The line charge at the crossover from volume to surface inversion

1. Premises

I take an infinitely long semiconductor cylinder of radius R and permittivity ε at temperature T, inside a coaxial gate. The body is undoped and holds electrons of density n(r), with no holes and no trapped charge. The electrons are in equilibrium and interact through the mean potential ψ(r). I treat them as a local classical gas, without subband quantisation:

n = n_ref exp(ψ/V_t),  V_t = kT/q.

Here q > 0 is the elementary charge, k is Boltzmann's constant, and n_ref fixes the zero of potential. Sections 2 to 7 take their limits within this Boltzmann law. Section 8 adds the first Fermi–Dirac correction.

I write Q for the magnitude of the mobile charge per length, n_a for the density on the axis, n_s for the density at the surface, and n̄ = Q/(qπR²) for the mean. The ratio Γ = n_s/n_a measures the shape of the profile: volume inversion means Γ near 1, and surface inversion means Γ ≫ 1.

For numbers I apply this model to silicon at 300 K, with ε = 11.7 ε₀ (compiled static value, Ioffe Institute).

2. Dimensional analysis

Poisson's equation is

(ε/r) d/dr (r dψ/dr) = qn.  (1)

The source qn is proportional to exp(ψ/V_t), and its prefactor is fixed by requiring that it integrate to Q. Four quantities therefore set the profile: ε in C/(V m), V_t in V, Q in C/m and R in m. They involve three independent dimensions, so they form one dimensionless group, Q/(εV_t). The radius is absent because εV_t is already a charge per length. Thus Γ is a function of Q/(εV_t), and any chosen value of Γ is reached at a line charge that does not depend on R.

The same count for a slab of thickness L with charge per area σ gives the group σL/(εV_t), so its crossover charge scales as 1/L. For a sphere of radius R it gives a total crossover charge proportional to εV_tR. The cylinder is the case in which the power of the size is zero.

3. The profile and the charge scale

I set s = r/R and ν = n/n_R, with

n_R = 8εkT/(q²R²).

Equation (1) becomes

(1/s) d/ds (s d ln ν/ds) = 8ν.  (2)

The operator on the left turns −2 ln(1 − βs²) into 8β/(1 − βs²)². The solution that is regular on the axis and has ν(0) = β is therefore

ν = β/(1 − βs²)²,

where 0 < β < 1 keeps the density finite throughout the body. Integration over the cross-section gives

Q = πqR²n_R ∫₀¹ 2sν ds = Q₀ β/(1 − β),

Q₀ = 8πεkT/q.  (3)

With x = Q/Q₀ I have β = x/(1 + x), and the profile is

n(s) = n_R x(1 + x)/[1 + x(1 − s²)]².  (4)

Hence n_a = n_R x/(1 + x), n̄ = n_R x and n_s = n_R x(1 + x). The mean density is the geometric mean of the axis and surface densities, and

Γ = (1 + Q/Q₀)².  (5)

The potential rises from axis to surface by Δψ = 2V_t ln(1 + x). Integrating (4) out to s shows that the fraction s²/[1 + x(1 − s²)] of the charge lies inside that radius. Half of the charge lies inside

s_h = √[(1 + x)/(2 + x)].  (6)

4. Where I place the crossover

With the charge per surface area σ = Q/(2πR), the surface density n_R(x + x²) can be written

n_s = n̄ + σ²/(2εkT).  (7)

The first term is the density of a uniformly filled body. The second depends on the surface field σ/ε and contains no radius, so it is the value for a planar surface. The two are equal at x = 1, and I take Q = Q₀ as the crossover. There Γ = 4, Δψ = 2V_t ln 2 and s_h = √(2/3).

The plot below shows n_s, n̄, n_a and the planar term of (7) against Q/Q₀, all in units of n_R, so that the curves are the same for every radius and temperature. Well below Q₀ the surface, mean and axis densities nearly coincide, and the body fills uniformly. The planar term overtakes n̄ at Q₀, and at larger charge n_s approaches this term while n_a levels off at n_R.

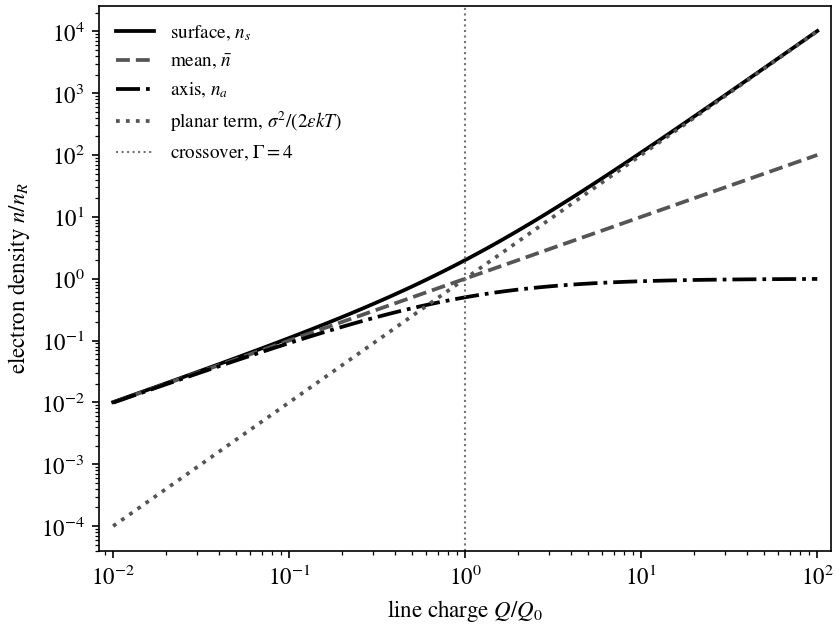

In terms of the Bjerrum length ℓ_B = q²/(4πεkT), at which the Coulomb energy of two electrons equals kT, equation (3) reads Q₀/q = 2/ℓ_B. The crossover lies at two electrons per Bjerrum length of wire.

For the silicon wire, V_t = 25.9 mV and ℓ_B = 4.76 nm. This gives Q₀ = 6.73 × 10⁻¹¹ C/m, or 0.420 electrons per nm, with Δψ = 35.8 mV at the crossover. Inverting (5) gives the width of the transition: Γ passes 2 at 0.174 electrons per nm and 10 at 0.908 electrons per nm, whatever the radius.

5. Small and large charge

For x ≪ 1, expansion of (4), (6) and Δψ gives

n/n̄ = 1 + x(2s² − 1) + O(x²),

s_h = (1/√2)(1 + x/4 + …),

Δψ = [Q/(4πε)] (1 − x/2 + …).

The first correction to the flat profile is a parabola that moves electrons from s < 1/√2 to s > 1/√2. The leading term of Δψ is the potential difference across a uniformly charged cylinder and contains no temperature.

For x ≫ 1 the two densities behave differently:

n_a = n_R (1 − 1/x + …),

n_s = [σ²/(2εkT)] (1 + 1/x).

The axis density saturates at n_R, half of which it has reached at the crossover, while the surface density grows as Q².

To resolve the surface layer I introduce the depth y = R − r and the length λ = R/(2x) = 2εV_t/σ. Equation (4) becomes

n = n_s/[1 + (y/λ)(1 − y/(2R))]².

As R → ∞ at fixed σ, this tends to the planar profile n_s/(1 + y/λ)², and the term y/(2R) is the curvature correction. Expanding (6) in 1/x gives the depth of the shell that holds half of the charge:

R(1 − s_h) = λ [1 − 7/(4x) + …].  (8)

At equal σ, curvature thus makes this shell thinner than the planar one.

6. Radius and temperature

The effect of the radius depends on what I hold fixed. At fixed Q, changing R rescales all densities as 1/R² and leaves Γ, Δψ and s_h unchanged.

At fixed σ, I have x = R/R_σ with R_σ = 4εV_t/σ. Then

Γ = 1 + 2R/R_σ + …  for R ≪ R_σ,

Γ = (R/R_σ)² (1 + 2R_σ/R + …)  for R ≫ R_σ.

For σ/q = 10¹² cm⁻², the crossover radius is R_σ = 6.69 nm and the planar layer depth is λ = 3.34 nm. Radii of 5, 10 and 40 nm give Γ = 3.05, 6.23 and 48.8. For the last of these, the half-charge depth is 2.59 nm from (6) and 2.37 nm from the two terms of (8).

At fixed n̄, I have x = R²/(8L_D²), where L_D = √[εkT/(q²n̄)] is the Debye length at the mean density. Then

Γ = 1 + R²/(4L_D²) + …  for R ≪ L_D,

Γ = [R⁴/(64L_D⁴)] (1 + 16L_D²/R² + …)  for R ≫ L_D.

The crossover is at R = √8 L_D, which is 11.6 nm for n̄ = 10¹⁸ cm⁻³.

To vary the temperature I hold Q and ε fixed. Then x = T_×/T with T_× = qQ/(8πεk), and

Γ = 1 + 2T_×/T + …  for T ≫ T_×,

Γ = (T_×/T)² (1 + 2T/T_× + …)  for T ≪ T_×.

Cooling at fixed charge moves the electrons toward the surface, into a layer whose depth λ is proportional to T. A wire with 0.2 electrons per nm has Γ = 2.18 at 300 K. With ε kept at its value for that temperature, it crosses over at T_× = 143 K.

7. Gate voltage and oxide thickness

I surround the body with a charge-free oxide of thickness t and permittivity ε_ox. Its capacitance per length is C_ox = 2πε_ox/ln(1 + t/R). The gate voltage is V_G = V_ref + ψ(R) + Q/C_ox, where I take the offset V_ref to be independent of R. Inserting n_s = n_R x(1 + x) gives

v = ln x + ln(1 + x) + gx,  (9)

with

v = (V_G − V₀)/V_t,

V₀ = V_ref + V_t ln(n_R/n_ref),

g = 8πε/C_ox = 4(ε/ε_ox) ln(1 + t/R).

The oxide adds one dimensionless parameter, g, which changes the voltage needed for a given charge and leaves (5) intact. The crossover voltage is

V_× = V₀ + V_t(ln 2 + g).

It depends on the radius through both V₀ and g. Halving R raises V₀ by 2V_t ln 2. The limits of g are

g = 4(ε/ε_ox)(t/R) [1 − t/(2R) + …]  for t ≪ R,

g = 4(ε/ε_ox) [ln(t/R) + R/t + …]  for t ≫ R.

Equation (9) has three regimes. When both x and gx are small, I iterate x = exp(v − gx)/(1 + x) once and obtain

x = exp(v) [1 − (1 + g) exp(v) + …].

Since exp(v) is proportional to R² at fixed V_G, the leading charge scales with the area of the cross-section. It grows tenfold for every V_t ln 10 = 59.5 mV.

If g ≪ 1, there is a window 1 ≪ x ≪ 1/g. In it √[x(1 + x)] = x + 1/2 + … equals exp[(v − gx)/2], so

x = exp(v/2) [1 − (1/2) exp(−v/2) − (g/2) exp(v/2) + …].

The leading charge now scales with the perimeter, and a tenfold increase takes 2V_t ln 10 = 119 mV.

For v → ∞ at fixed g, the linear term in (9) dominates. Putting x = v/g into the logarithms gives

Q = C_ox [V_G − V₀ − 2V_t ln(v/g)],

with a remainder that vanishes in this limit.

To locate the onset of this last regime I differentiate (9):

dV_G/dQ = 1/C_ox + 1/C_s,  C_s = 8πε x(1 + x)/(1 + 2x).

The body capacitance per length C_s increases with x, from (Q/V_t)(1 − x + …) at small x to [Q/(2V_t)][1 + 1/(2x) + …] at large x. The oxide takes half of each voltage increment when C_s = C_ox, that is, when gx(1 + x) = 1 + 2x. The positive root is

x_c = [2 − g + √(g² + 4)]/(2g).

Its limits are x_c = 2/g − 1/2 + … for small g and x_c = 1/g + 1/g² + … for large g.

This second crossover coincides with the first, x_c = 1, at g = 3/2. The corresponding radius is

R_c = t/[exp(3ε_ox/(8ε)) − 1].

For R < R_c, a rising gate voltage brings the oxide into control of the charge before Q reaches Q₀. For R > R_c, the profile crosses over first.

I assume a model oxide with t = 1 nm and ε_ox = 4 ε₀, for which R_c = 7.31 nm. The model then gives the following values, where σ_× = Q₀/(2πR) is the surface charge density at the crossover.

R (nm) | n_R (cm⁻³) | σ_×/q (cm⁻²) | g | V_× − V₀ (mV) | x_c
5 | 5.35 × 10¹⁸ | 1.34 × 10¹² | 2.13 | 73.1 | 0.654
10 | 1.34 × 10¹⁸ | 6.69 × 10¹¹ | 1.12 | 46.7 | 1.42
40 | 8.36 × 10¹⁶ | 1.67 × 10¹¹ | 0.289 | 25.4 | 6.46

The thinnest wire comes under oxide control while Q < Q₀, and the other two do so after passing Q₀.

8. The leading correction from degeneracy

I keep the local description but give the electrons Fermi–Dirac statistics in a parabolic band with effective density of states N_c. Let η be the height of the Fermi level above the local band edge, in units of kT. The series n/N_c = exp(η) − exp(2η)/2^(3/2) + … inverts to

η = ln(n/N_c) + n/(2^(3/2) N_c) + ….

The Boltzmann law is the first term, and the expansion requires n_s ≪ N_c. The new density scale supplies a group that contains the radius:

δ = n_R/(2^(3/2) N_c) = (R_F/R)²,  R_F² = Q₀/(2^(3/2) πqN_c).

To first order in δ, and up to a constant, ψ/V_t is u = ln ν + δν. This u replaces ln ν on the left of (2).

I call the Boltzmann profile ν_B and write u = ln ν_B + δu₁. Then ln ν = ln ν_B + δ(u₁ − ν_B), and the first-order equation is

(1/s) d/ds (s du₁/ds) = 8ν_B(u₁ − ν_B).

The variable z = (1 + βs²)/(1 − βs²) runs from 1 on the axis to Z = 1 + 2x at the surface. Since ν_B = β(z + 1)²/4, the equation becomes

d/dz [(z² − 1) du₁/dz] − 2u₁ = −β(z + 1)²/2.

Substitution confirms the solution regular on the axis,

u₁ = β [Az − z²/8 − (z/3) ln(z + 1) + 17/24].

At fixed Q, Gauss's law fixes the surface field, so du₁/dz vanishes at Z. This sets

A = Z/4 + (1/3) ln(Z + 1) + Z/[3(Z + 1)].

Taking the difference of u₁ − ν_B between surface and axis, I find

ln Γ = 2 ln(1 + x) − δH(x) + O(δ²),

H(x) = [x/(1 + x)] {2x + x²/2 − x(1 + 2x)/[3(1 + x)] + (1/3) ln(1 + x)}.

The subtracted term in the braces is smaller than 2x/3, so H is positive and degeneracy flattens the profile at fixed charge. H approaches 2x² at small x and x²/2 at large x.

At x = 1, H equals 1 + (ln 2)/6 and the slope of 2 ln(1 + x) is 1. The charge Q_× at which Γ = 4 is therefore

Q_× = Q₀ [1 + (1 + (ln 2)/6)(R_F/R)² + …].

With an assumed N_c = 3 × 10¹⁹ cm⁻³, the model has R_F = 1.26 nm. The first-order shift of the crossover charge is 7.0% at R = 5 nm, 1.8% at 10 nm and 0.11% at 40 nm. For a fixed band mass N_c is proportional to T^(3/2), so at fixed ε the relative shift scales as 1/(R²√T), and Q_× approaches the radius-independent value 8πεkT/q as R/R_F grows.